Thickness fringes: even in wave vector, uneven in angle

The result and the assumption. A layer of thickness t, rocked through a Bragg reflection with X-rays of wavelength λ, gives fringes of angular period

P = λ|γ_h| / (t sin 2θ_B),   (1)

or λ/(2t cos θ_B) for a symmetric reflection. Here θ_B is the Bragg angle of the layer, and |γ_h| is the sine of the angle between the diffracted beam and the surface at the Bragg setting. The assumption examined below is that the phase difference between the top and the bottom of the layer is a linear function of the rocking angle.

The premises that stay. The incident wave is plane and monochromatic, with k = 2π/λ. The layer is uniform and laterally unbounded, with flat, parallel faces. It scatters once, without absorption or refraction, through the Fourier component of its electron density that belongs to one reciprocal lattice vector h. We treat the layer's own amplitude, with no substrate wave added. The detector accepts the diffracted beam at whatever angle it leaves. Angles in formulas are in radians.

The geometry. The x axis lies in the surface along the direction of travel, z is the outward normal, and h lies in the xz plane. The beam enters at a glancing angle α and leaves through the same face at a glancing angle β. The scattering vector has the components

q_x = k(cos β − cos α),   q_z = k(sin α + sin β).

At the Bragg setting q = h, and the angles are α_B = θ_B − φ and β_B = θ_B + φ, where φ is the inclination of the reflecting planes to the surface. We write γ_0 = sin α_B and |γ_h| = sin β_B, both positive. The rocking angle is δ = α − α_B.

What is periodic. Integration over the plane of the layer fixes q_x = h_x. Integration over depth adds the factors exp(−iQz), with Q = q_z − h_z, so the intensity is proportional to

|∫ exp(−iQz) dz|² = 4 sin²(Qt/2) / Q²,

where the integral runs from z = −t to 0. The product Qt is the phase difference between the two faces. The minima lie at

Q = 2πn/t,   n = ±1, ±2, …   (2)

On each side of the peak they are evenly spaced in Q, and no expansion in angle has been made so far. The value n = 0 belongs to the central maximum, which is therefore two fringe spacings wide.

Why the exit angle appears in the period. As the crystal turns, β follows α so that cos β − cos α keeps the value h_x/k. Differentiating this condition gives dβ/dα = sin α / sin β. With a prime for d/dα,

Q′ = k(cos α + sin α cot β) = k sin(α + β) / sin β.   (3)

At the Bragg setting α + β = 2θ_B, so Q′ = k sin 2θ_B / |γ_h|. The factor |γ_h| thus comes from the motion of the exit beam.

Where the assumption enters. Replace Q(δ) by its tangent Q′δ at the Bragg setting. The step 2π/t in Q then becomes a step 2π/(tQ′) in angle, and this is the period (1). For a symmetric reflection φ = 0 and |γ_h| = sin θ_B, and sin 2θ_B = 2 sin θ_B cos θ_B gives P = λ/(2t cos θ_B). The step from (2) to (1) consists of this one replacement.

The first correction. Differentiate (3) again, using the same dβ/dα:

Q″ = k[cos(α + β) / sin β − sin²α / sin³β].

With both derivatives taken at the Bragg setting, Q = Q′(δ − κδ²/2 + …), where

κ = −Q″/Q′ = (γ_0²/γ_h² − cos 2θ_B) / sin 2θ_B.   (4)

Condition (2) now reads δ − κδ²/2 = nP. Inserting the leading solution δ = nP in the quadratic term gives the position of the nth minimum,

δ_n = nP + κ(nP)²/2,   (5)

up to terms of third order in nP. The expansion presumes |κnP| ≪ 1. Neighbouring minima on one side of the peak are then separated by

δ_(n+1) − δ_n = P[1 + κP(n + 1/2)].   (6)

The spacing changes by the fraction κP from one fringe to the next. To this order its relative departure from P is κ times the angular distance of the fringe from the peak.

The symmetric case in closed form. For φ = 0 we have h_x = 0, so α = β = θ, and (4) reduces to κ = tan θ_B. Bragg's law λ = 2d sin θ_B, with d the spacing of the planes, then gives

κP = (d/t) tan²θ_B.

At a given Bragg angle the change per fringe is inversely proportional to the number of planes in the layer. Condition (2) can also be solved without expansion:

sin θ_n = sin θ_B + nλ/(2t).   (7)

Expanding the arcsine reproduces (5) and supplies the next term:

θ_n − θ_B = nP + (tan θ_B)(nP)²/2 + (1 + 3 tan²θ_B)(nP)³/6 + …   (8)

The size for a SiGe channel. Take the symmetric 004 reflection of a layer 30 nm thick on (001) Si, with λ = 0.154 nm. The SiGe is represented by a model layer with an assumed lattice parameter of 0.55 nm along the normal, so that d is a quarter of this; the numbers below are the model's. They are θ_B = 34.06°, P = 639.0 arcsec, κ = 0.676 and κP = 0.209 %. Each line below gives a spacing from (7), its relative departure from P, and the first-order value of that departure from (6).

Minima −6 and −5: 631.9 arcsec; departure −1.12 %; first order −1.15 %
Minima −2 and −1: 637.0 arcsec; departure −0.311 %; first order −0.314 %
Minima 1 and 2: 641.0 arcsec; departure 0.317 %; first order 0.314 %
Minima 5 and 6: 646.6 arcsec; departure 1.19 %; first order 1.15 %

The fringes are narrower than P below the peak and wider above it. In each line the first-order term gives the departure to better than one part in twenty.

What this does to a thickness. Suppose the mean spacing (δ_n − δ_m)/(n − m) of two minima is inserted for P in (1). By (5), the thickness obtained is, to first order,

t_app = t[1 − κP(n + m)/2].   (9)

Counting further out on one side therefore enlarges the error. For the model layer, with positions from (7), minima 1 and 6 give 29.78 nm, and minima −6 and −1 give 30.22 nm. For m = −n the first-order term cancels, and (8) leaves the relative error −(1 + 3 tan²θ_B)(nP)²/6. Minima −6 and 6 give 29.996 nm.

Subtracting two of the equations (7) removes the linearisation error altogether:

t = (n − m)λ / [2(sin θ_n − sin θ_m)].   (10)

This form needs the two angles and the difference of their orders, and θ_B has dropped out.

What it does to a peak position. The quadratic term in (5) moves the minima n and −n in the same direction. It cancels in their separation but survives in their midpoint, which lies κ(nP)²/2 above θ_B. Since Bragg's law gives Δd/d = −cot θ_B Δθ, taking this midpoint for the Bragg angle of a symmetric reflection changes the inferred d by the fraction −(nP)²/2. For minima −6 and 6 of the model layer the midpoint is displaced by 24 arcsec, and d comes out too small by the fraction 1.7 × 10⁻⁴.

What inclined planes change. By (4), κ depends on the ratio γ_0/|γ_h| and is negative when γ_0²/γ_h² < cos 2θ_B. Keep t, d and λ, and incline the planes by an assumed 25°. With the shallow beam incident, P = 979 arcsec and κP = −0.173 %, so the fringes now narrow as α increases. With the beam path reversed, so that the shallow beam leaves, P = 180 arcsec and κP = 2.75 %. In this last geometry the fringes are finer than in the symmetric reflection, and their fractional change from one to the next is more than ten times as large.

The spacing drifts slowly upward across the symmetric reflection, slowly downward for shallow incidence and steeply upward for shallow exit, where it still stays close to the first-order line from (6). The curves show its relative departure from each geometry's own P against the mean order n + 1/2, from (2) solved without expansion for the model layer with t = 30 nm, λ = 0.154 nm and planes parallel to the surface or inclined by 25°. The order is treated as continuous; the spacings between actual minima lie at ±3/2, ±5/2 and so on.

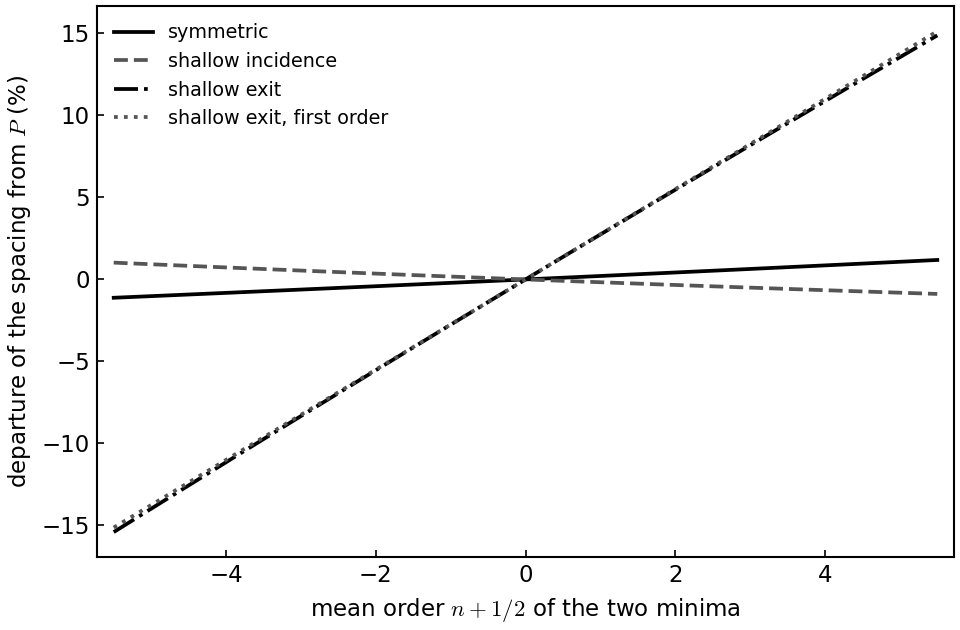

